# Johnson limit of a GaAs MESFET drift region, inferred from a length series

A drift region of length $L$ must hold off a voltage and also let electrons cross quickly. The two demands pull $L$ in opposite directions, and their product has a ceiling free of $L$, the Johnson figure

$$J=\frac{E_c v_s}{2\pi}.$$

This page derives the ceiling, then infers it from breakdown voltages and transit times of five regions. The readings are made for the exercise and rounded as data are. The critical field, electron speed, doping and gate delay behind them are the unknowns.

## 1. Conventions and premises

The region runs from the drain-side edge of the gate, $x=0$, to the drain contact, $x=L$. We treat it as planar, so that fields depend on $x$ alone.

- $E(x)$ is the magnitude of the field. Breakdown starts when its largest value reaches $E_c$, taken as the same for every length.
- $V$ is the full potential drop across the region at breakdown, with any built-in potential included. The electron current is off in this measurement.
- $v_s$ is the highest electron speed in the model. In the timing measurement, electrons cross the whole region at this speed.
- $\tau$ is the time from entry under the gate to arrival at the drain. The part $t_0\ge 0$ spent under the gate is the same for all lengths.
- The transit frequency is defined by $f_T=1/(2\pi\tau)$.

The last definition has a charge-control meaning. A current $I$ keeps a charge $I\tau$ in transit. If the gate supplies all of this charge, a small modulation $\delta I$ at frequency $f$ needs a gate current of magnitude $2\pi f\tau\,\delta I$. This low-frequency expression, extrapolated upward, equals $\delta I$ at $f=f_T$.

A planar region with the drain potential held fixed shares the charge differently. An electron at $x$ is balanced by a fraction $1-x/L$ at the gate plane and $x/L$ at the drain plane. At constant speed the gate then supplies

$$\frac{I}{v_s}\int_0^L\left(1-\frac{x}{L}\right)dx=\frac{IL}{2v_s},$$

half the transit charge. With no other delay, the extrapolated current gain reaches one at $v_s/(\pi L)$, twice the transit frequency. Keep the two frequencies apart: on this page $f_T$ refers to the full transit time.

## 2. The ceiling

No electron moves faster than $v_s$, so $\tau\ge L/v_s$ and

$$f_T\le\frac{v_s}{2\pi L}.$$

The field nowhere exceeds $E_c$, so

$$V=\int_0^L E\,dx\le E_cL .$$

Multiplying the two bounds cancels the length:

$$V f_T\le\frac{E_c v_s}{2\pi}=J .$$

Equality needs a uniform field $E_c$ and no delay besides $L/v_s$. A doped region behind a gate misses both conditions, by amounts that we now calculate.

## 3. What a doped region does

Let the net density of ionised donors be $N$ and the permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. With the region depleted, Gauss's law makes the field fall linearly from its peak at the gate edge:

$$E(x)=E_c-\frac{qN}{\varepsilon}x .$$

Define $b=qN/(2\varepsilon)$. Integration gives

$$V(L)=E_cL-bL^2,\qquad L\le w,\qquad w=\frac{E_c}{2b}.$$

At $L=w$ the field at the drain end has dropped to zero, so this expression applies up to that length. The transit time is

$$\tau(L)=t_0+sL,\qquad s=\frac1{v_s}.$$

With $\ell=v_st_0$, the product for a given length is

$$V f_T=J\,\frac{1-L/(2w)}{1+\ell/L}. \qquad (1)$$

The numerator is the loss from donors and the denominator the loss from the gate delay. For positive $N$ and $t_0$, every region of the series stays below $J$. The ceiling must therefore be inferred from the way $V$ and $\tau$ vary with $L$.

## 4. The readings

The regions are at 300 K. Each voltage has an independent standard error $\sigma_V=$ 0.15 V, and each time an independent standard error $\sigma_\tau=$ 0.1 ps, rounding included. Errors of voltage and time are independent of each other. The lengths are first taken as free of error. The last column is computed from the readings as $V/(2\pi\tau)$.

| $L$ (nm) | $V$ (V) | $\tau$ (ps) | $Vf_T$ (V GHz) |
|---:|---:|---:|---:|
| 400 | 13.8 | 6.7 | 328 |
| 600 | 18.8 | 8.8 | 340 |
| 800 | 23.1 | 11.1 | 331 |
| 1000 | 25.8 | 13.4 | 306 |
| 1200 | 27.9 | 15.5 | 286 |

The last column rises and then falls. Its largest entry is a lower bound on $J$, apart from reading errors.

## 5. Inferring the four parameters

Both models are linear in their unknowns, so least squares gives closed formulas. Write

$$S_k=\sum_i L_i^k,\quad A_k=\sum_i V_iL_i^k,\quad T=\sum_i\tau_i,\quad B=\sum_i\tau_iL_i .$$

**Voltages.** Setting the derivatives of $\sum_i(V_i-E_cL_i+bL_i^2)^2$ with respect to $E_c$ and $b$ to zero gives

$$A_1=E_cS_2-bS_3,\qquad A_2=E_cS_3-bS_4 .$$

With $D=S_2S_4-S_3^2$ the solution is

$$E_c=\frac{S_4A_1-S_3A_2}{D},\qquad b=\frac{S_3A_1-S_2A_2}{D}.$$

**Times.** For $n=5$ readings and $\Delta=nS_2-S_1^2$, the straight-line fit gives

$$s=\frac{nB-S_1T}{\Delta},\qquad t_0=\frac{S_2T-S_1B}{\Delta}.$$

The readings yield

- $E_c=$ 3.98 × 10⁵ V/cm,
- $v_s=1/s=$ 9.01 × 10⁶ cm/s,
- $t_0=$ 2.22 ps.

The donor density follows from $N=2\varepsilon b/q$. With the compiled static dielectric constant of GaAs, $\varepsilon_r=$ 12.87 (Rakita 2019), it is $N=$ 1.97 × 10¹⁶ cm$^{-3}$. The permittivity enters this step alone; $E_c$, $v_s$ and $J$ do not depend on it.

The Johnson figure is

$$J=\frac{E_c}{2\pi s},$$

or 571 V GHz. The largest product in the table is 0.60 of this value.

**Two checks.** The voltage formula requires $L\le w$. The fit gives $w=$ 1437 nm, longer than the longest region. Next, form the sum of squared residuals divided by the squared standard error. If the model holds, its expected value is the number of readings minus the number of fitted parameters, here 3. The voltages give 2.8 and the times 1.6. Neither exceeds the expectation, so at the stated errors these sums give no reason to add a parameter.

## 6. How reading errors carry through

The fitted field is a weighted sum of the voltages. A change $\delta V_i$ in one reading shifts it by

$$\delta E_c=\frac{S_4L_i-S_3L_i^2}{D}\,\delta V_i .$$

For independent errors the squared shifts add. The sum of the squared weights is

$$\frac{S_4^2S_2-2S_4S_3^2+S_3^2S_4}{D^2}=\frac{S_4}{D}.$$

The same steps for $b$, and for the product of the two shifts, give

$$\sigma_{E_c}^2=\sigma_V^2\frac{S_4}{D},\qquad \sigma_b^2=\sigma_V^2\frac{S_2}{D},\qquad \mathrm{cov}(E_c,b)=\sigma_V^2\frac{S_3}{D}.$$

For the time line they give

$$\sigma_s^2=\sigma_\tau^2\frac{n}{\Delta},\qquad \sigma_{t_0}^2=\sigma_\tau^2\frac{S_2}{\Delta}.$$

To first order $v_s=1/s$ has the same relative error as $s$, and $N$ has the same relative error as $b$ when $\varepsilon_r$ is held fixed.

| Parameter | Value | Standard error |
|---|---:|---:|
| $E_c$ (V/cm) | 3.98 × 10⁵ | 3400 |
| $N$ (cm$^{-3}$) | 1.97 × 10¹⁶ | 4.8 × 10¹⁴ |
| $v_s$ (cm/s) | 9.01 × 10⁶ | 1.3 × 10⁵ |
| $t_0$ (ps) | 2.22 | 0.13 |

**Correlated parameters.** $E_c$ and $b$ come from the same voltages. Their correlation coefficient is $S_3/\sqrt{S_2S_4}=$ 0.973. A voltage error that raises the fitted field thus tends to raise the fitted doping as well. This matters for $w=E_c/(2b)$, where $\delta w/w=\delta E_c/E_c-\delta b/b$ and hence

$$\left(\frac{\sigma_w}{w}\right)^2=\frac{\sigma_V^2}{D}\left(\frac{S_4}{E_c^2}+\frac{S_2}{b^2}-\frac{2S_3}{E_cb}\right).$$

The result is $\sigma_w=$ 23 nm. Dropping the covariance would give 37 nm instead. The longest region lies more than five standard errors below $w$, which supports the use of the voltage formula throughout the series.

**The Johnson figure.** From $J=E_c/(2\pi s)$,

$$\frac{\delta J}{J}=\frac{\delta E_c}{E_c}-\frac{\delta s}{s}.$$

The two terms come from independent readings, so

$$\left(\frac{\sigma_J}{J}\right)^2=\left(\frac{\sigma_{E_c}}{E_c}\right)^2+\left(\frac{\sigma_s}{s}\right)^2 .$$

The field contributes 0.85 percent and the slope 1.4 percent. Together they give 1.7 percent, hence

$J=$ 571 ± 9 V GHz.

The timing term is the larger one. For this series, halving $\sigma_\tau$ therefore improves $J$ more than halving $\sigma_V$.

## 7. How length errors carry through

**Common scale.** Suppose every length is multiplied by the same factor $c$, with the voltages and times unchanged. Then $S_k$ and $A_k$ gain a factor $c^k$, $B$ gains a factor $c$, and $T$ stays. The formulas of section 5 give $E_c\to E_c/c$ and $s\to s/c$. The speed becomes $cv_s$, and $J$ is unchanged. A miscalibrated length scale spoils the field and the speed separately but leaves their product intact.

**Common offset.** Suppose instead that the true length is $L_i+\lambda$ where $L_i$ is recorded. To first order each voltage exceeds the one expected at $L_i$ by $(E_c-2bL_i)\lambda$. Inserting these excesses into the formula for $\delta E_c$ gives

$$\delta E_c=\lambda\left[E_c\frac{S_1S_4-S_2S_3}{D}-2b\right].$$

The slope $s$ does not change, because the offset adds a constant $\lambda/v_s$ to all times and goes into the fitted $t_0$. The relative shift of $J$ is therefore $\delta E_c/E_c$.

For an assumed offset $\lambda=$ 10 nm, evaluated with the fitted parameters, the fitted $J$ comes out too high by 2.0 percent. This is more than its standard error from the readings. Unlike the scale, the zero of the length measurement needs its own check before $J$ is quoted.

## 8. The best length in the series

Equation (1) also says which length brings the product closest to the ceiling. Differentiating with respect to $L$ and clearing positive factors gives

$$\ell-\frac{\ell L}{w}-\frac{L^2}{2w}=0 .$$

The left side falls steadily with $L$, from $\ell$ at $L=0$ to $-w/2$ at $L=w$. There is thus one maximum in this range, at

$$L_*=-\ell+\sqrt{\ell^2+2w\ell}.$$

At a maximum, the ratio of two functions equals the ratio of their derivatives. Applied to $(L-L^2/2w)/(L+\ell)$, this gives

$$(Vf_T)_{\max}=J\left(1-\frac{L_*}{w}\right).$$

The fitted parameters put the best length at 584 nm and the best product at 339 V GHz. The tabulated product at 600 nm agrees with this maximum within its own standard error.

The product $Vf_T$ climbs steeply in short regions, where the gate delay dominates, and falls slowly beyond $L_*$ as the donor loss grows, so that even its maximum stays well below $J$. The curves show equation (1) with both losses and with each loss alone, and the points are the tabulated products. The fitted values $J=$ 571 V GHz, $w=$ 1437 nm and $\ell=$ 200 nm are held fixed, except that the donor-only curve has $\ell=0$ and the delay-only curve has no donors.

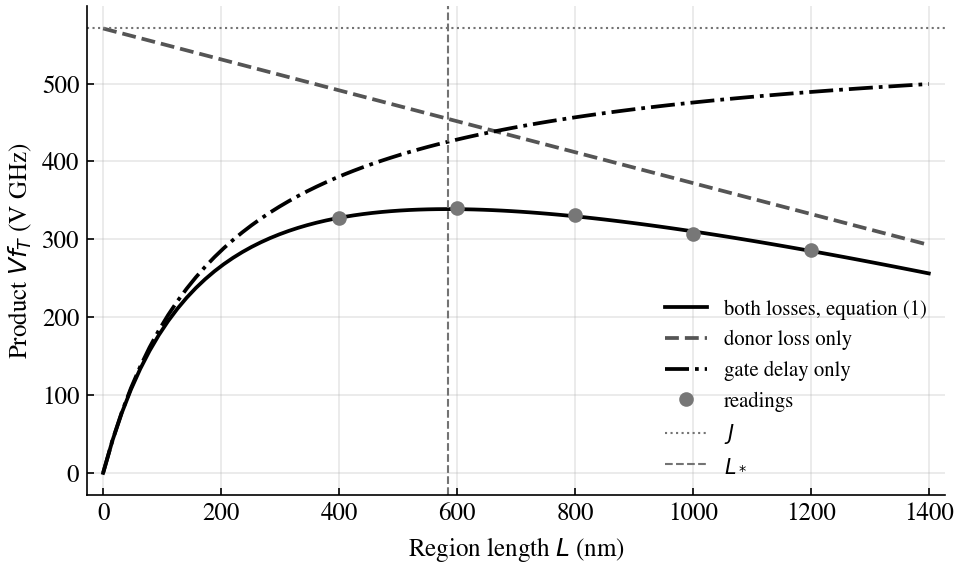

## 9. From voltage to power

Let $C$ be the capacitance on which the moving charge is controlled, and let the controlling voltage be at most $V_m$, the largest voltage across the region. The moving charge is then at most $CV_m$, and the largest current satisfies

$$I_m\le\frac{CV_m}{\tau}=2\pi f_TC\,V_m=\frac{V_m}{X_c},\qquad X_c=\frac{1}{2\pi f_TC}.$$

Define $P_m=V_mI_m$, the product of the largest voltage and the largest current. Then $P_mX_c\le V_m^2$, and section 2 gives

$$\sqrt{P_mX_c}\;f_T\le V_mf_T\le J .$$

The same figure therefore bounds power at a given reactance:

$$P_m\le\frac{J^2}{X_cf_T^2}.$$

Take a design target of $f_T=$ 20 GHz and an assumed reactance $X_c=$ 10 Ω. The inferred $J$ allows at most 28.5 V and 2.85 A, so $P_m$ is at most 81.4 W. Reaching the voltage bound takes a region of length $v_s/(2\pi f_T)=$ 717 nm with a uniform field and no gate delay. Since $P_m$ scales as $J^2$, the relative error of this power bound is, to first order, twice that of $J$, or 3.3 percent from the readings.

## 10. Recipe for a new series

1. Fit $V=E_cL-bL^2$ and $\tau=t_0+sL$ to the readings.
2. Check that the longest $L$ lies below $w=E_c/(2b)$.
3. Form $J=E_c/(2\pi s)$ and add the relative errors of $E_c$ and $s$ in quadrature.
4. Add the shift from a possible length offset as a separate entry, since it moves all readings together.
5. Quote $J$ with the definition $f_T=1/(2\pi\tau)$. For the current-gain frequency of the planar region in section 1, the corresponding ceiling is $2J$.